**Student:** My FinFET comparator preamplifier needs a voltage gain of 20, and each stage has a gain-bandwidth product of 150 GHz. Every extra pole narrows the response. Why should I spread the gain over several stages?

**Lecturer:** Because each stage then needs less gain, and a stage with less gain is wider. Let us fix the model before we argue. Each stage is a transconductance $g_m$ driving a resistance $R$ in parallel with a capacitance $C$, which includes the input of the next stage. Its low-frequency gain magnitude is $A=g_mR$ and its half-power frequency is $f_1=1/(2\pi RC)$, so

$$A f_1=\frac{g_m}{2\pi C}=W .$$

We keep $g_m$ and $C$ the same in every stage and for every stage number $N$, and set the gain through $R$. Frequencies and $W$ are in hertz, $G=A^N$ is a plain voltage ratio greater than 1, and the total bandwidth $B_N$ is the frequency at which $|H|^2$ has dropped to half its low-frequency value.

**Student:** Then one stage gives $B_1=W/G$. Show me that two can do better.

**Lecturer:** Two stages have gain $\sqrt G$ each, so $f_1=W/\sqrt G$. The half-power condition is

$$\left(1+\frac{B_2^2}{f_1^2}\right)^{-2}=\frac12
\quad\Rightarrow\quad
B_2=\frac{W}{\sqrt G}\sqrt{\sqrt2-1}.$$

The ratio is $B_2/B_1=\sqrt{G(\sqrt2-1)}$. It exceeds 1 when $G>\sqrt2+1$.

**Student:** By that argument I should keep adding stages forever.

**Lecturer:** The same steps for $N$ stages give

$$B_N=W\,G^{-1/N}\sqrt{2^{1/N}-1}.$$

As $N\to\infty$ the factor $G^{-1/N}$ tends to 1, while the square root behaves as $\sqrt{\ln2/N}$ and tends to zero. So there is a best finite $N$. The smallest cascade that can be a best choice with a neighbour on either side has two stages. Let us find a gain that puts the peak exactly there.

Treat $x=1/N$ as continuous for the moment. Then

$$\frac{d}{dx}\ln\frac{B}{W}=-\ln G+\frac{\ln2}{2\,(1-2^{-x})}.$$

Setting this to zero at $x=1/2$ gives

$$\ln G=\frac{\ln2}{2-\sqrt2}=\left(1+\frac1{\sqrt2}\right)\ln2,
\qquad G=2^{\,1+1/\sqrt2}.$$

That is a total gain of 3.265.

**Student:** You chose the gain to get the answer. And a zero slope could be a minimum.

**Lecturer:** The choice of gain fixes where the slope vanishes. The second derivative settles the rest:

$$\frac{d^2}{dx^2}\ln\frac{B}{W}=-\frac{(\ln2)^2\,2^{-x}}{2\,(1-2^{-x})^2}<0\quad\text{for all }x>0 .$$

The slope therefore changes sign once, from positive to negative, and the bandwidth falls on both sides of the peak. Since the peak is at the integer 2, two stages beat every other stage number at this gain. Here are the neighbours:

| $N$ | Gain per stage | $B_N/W$ |
|---|---|---|
| 1 | 3.265 | 0.3063 |
| 2 | 1.807 | 0.3562 |
| 3 | 1.484 | 0.3437 |

**Student:** But the general rule says $N\approx2\ln G$. For your gain that is 2.37, not 2. Which one is wrong?

**Lecturer:** Neither. The rule is the large-gain limit of an exact solution. Define

$$u=\frac{\ln2}{2\ln G}.$$

The stationary condition reads $1-2^{-x}=u$. For $G>\sqrt2$ we have $0<u<1$, and the solution is

$$N_*=\frac{\ln2}{-\ln(1-u)} .$$

Put this back into the bandwidth. From $2^{x}-1=u/(1-u)$ and $G^{-x}=(1-u)^{1/(2u)}$,

$$B_*=W\sqrt u\,(1-u)^{(1-u)/(2u)} .$$

**Student:** I don't see $\sqrt e$ anywhere in that.

**Lecturer:** Expand for small $u$, which means large $\ln G$:

$$N_*=2\ln G-\frac{\ln2}{2}+O(u),\qquad
\ln G^{1/N_*}=\frac12+\frac u4+O(u^2).$$

The leading terms are $N=2\ln G$ and a gain of $\sqrt e$ per stage. For the bandwidth, the series of $\ln(1-u)$ gives

$$\ln\frac{B_*}{W\sqrt{u/e}}=\frac12\sum_{k=1}^{\infty}\frac{u^k}{k(k+1)}=\frac u4+\frac{u^2}{12}+\dots$$

So the leading bandwidth is

$$B\simeq W\sqrt{\frac{u}{e}}=W\sqrt{\frac{\ln2}{2e\ln G}} .$$

Every term of the sum is positive, so this simple formula lies below the exact peak $B_*$. Likewise $-\ln(1-u)>u$, so $2\ln G$ lies above $N_*$, and the exact stage gain lies above $\sqrt e$.

**Student:** Put the two-stage model and my preamplifier side by side, then.

**Lecturer:** The upper row of each pair is exact for continuous $N$, and the lower row is the large-gain rule.

| Quantity | Two-stage model | Preamplifier |
|---|---|---|
| Total gain $G$ | 3.265 | 20 |
| $u$ | 0.293 | 0.116 |
| $N_*$ | 2 | 5.64 |
| $2\ln G$ | 2.37 | 5.99 |
| $G^{1/N_*}$ | 1.81 | 1.70 |
| $\sqrt e$ | 1.65 | 1.65 |
| $B_*/W$ | 0.356 | 0.213 |
| $\sqrt{u/e}$ | 0.328 | 0.206 |

The smaller $u$ of the preamplifier brings the bandwidth rule closer: the ratio of exact peak to rule is 1.085 in the two-stage model and 1.031 in yours.

**Student:** I can't build 5.64 stages.

**Lecturer:** You don't have to. Because the curve has a single peak, the best integer is one of the two neighbours of $N_*$, here 5 or 6. Evaluate $B_N$ itself for both:

| $N$ | Gain per stage | $B_N$ (GHz) |
|---|---|---|
| 1 | 20 | 7.500 |
| 5 | 1.821 | 31.77 |
| 6 | 1.648 | 31.86 |
| 7 | 1.534 | 31.55 |

Six stages win, with more than four times the bandwidth of a single stage. The large-gain rule predicts 30.94 GHz.

The bandwidth climbs steeply over the first few stages, passes over a broad, flat top and then falls only slowly. The plot shows $B_N$ against the number of stages for your preamplifier, with $G$ fixed at 20 and $W$ at 150 GHz. The points are the cascades you can build, and the vertical line marks the continuous optimum $N_*$ between five and six stages.

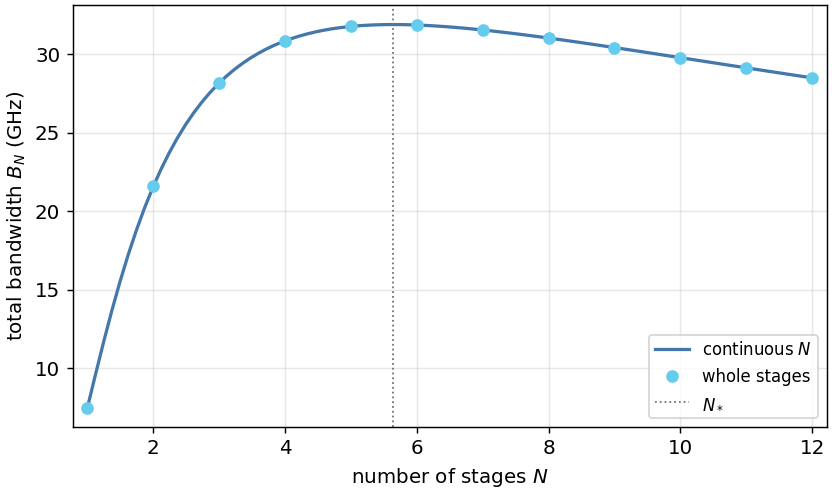

**Student:** The gap between five and six looks hardly worth a stage.

**Lecturer:** Dropping the sixth stage costs 0.28 percent of the bandwidth. The reason is the zero slope at the peak: near $N_*$, a change in $1/N$ lowers $\ln B$ in second order. If bandwidth is the sole criterion, take six. If each stage also carries a cost in current or area, the model tells you exactly how much bandwidth that stage buys.